# Two parameter pairs, one set of levels

At $k=0$, the valence band of an unstrained wurtzite crystal has three levels, $E_1>E_2>E_3$. In the quasi-cubic six-band $k\cdot p$ model, their spacings follow from the crystal-field splitting $\Delta_{cr}$ and the spin-orbit splitting $\Delta_{so}$. To go backwards, from spacings to parameters, draw every pair that gives one spacing, then every pair that gives the other. The solution must lie on both curves.

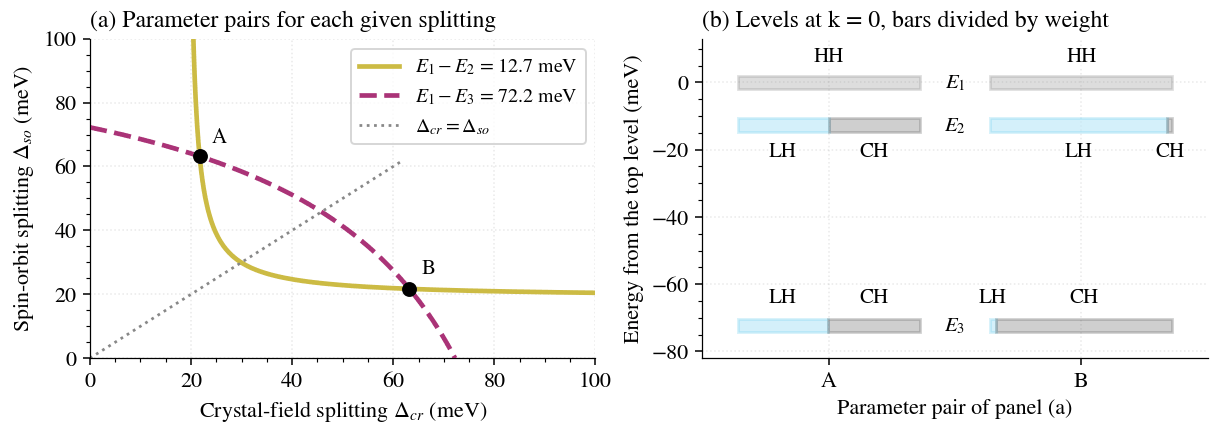

Fold panel (a) along the dotted diagonal. Each curve lands on itself, and A lands on B. This is the geometric form of an algebraic fact: the spacings fix only the sum and the product of the parameters,

$$\Delta_{cr}+\Delta_{so}=S,\qquad \Delta_{cr}\Delta_{so}=\tfrac32P,$$

where $S$ and $P$ are the sum and product of $E_1-E_2$ and $E_1-E_3$. A quadratic equation supplies two numbers, but doesn't say which is which.

The states do. In panel (b) the levels of A and B stand at equal heights, yet the bars of $E_2$ and $E_3$ are divided differently. They are mixtures of the light-hole state (LH) and the crystal-field split-off state (CH); $E_1$ is pure heavy hole (HH). Before mixing, LH lies above CH by $\Delta_{cr}-\Delta_{so}/3$. Spin-orbit coupling then mixes them with strength $\sqrt2\,\Delta_{so}/3$.

Put the coordinates of the two points into these expressions. At A the unmixed states are within about 1 meV of each other, so the coupling makes nearly all of the final separation $E_2-E_3$. At B they begin about 56 meV apart, and a coupling of only about 10 meV supplies the rest. The separation is the same, but its origin is different.

Light polarised along the crystal's $c$ axis excites only the CH part of each state. The grey portions of the $E_2$ and $E_3$ bars therefore predict its relative line strengths, and these distinguish A from B where the line positions cannot. For the crystal modelled here, $\Delta_{cr}<\Delta_{so}$ is known, which selects A.

Timing: a run of the calculation behind this took under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
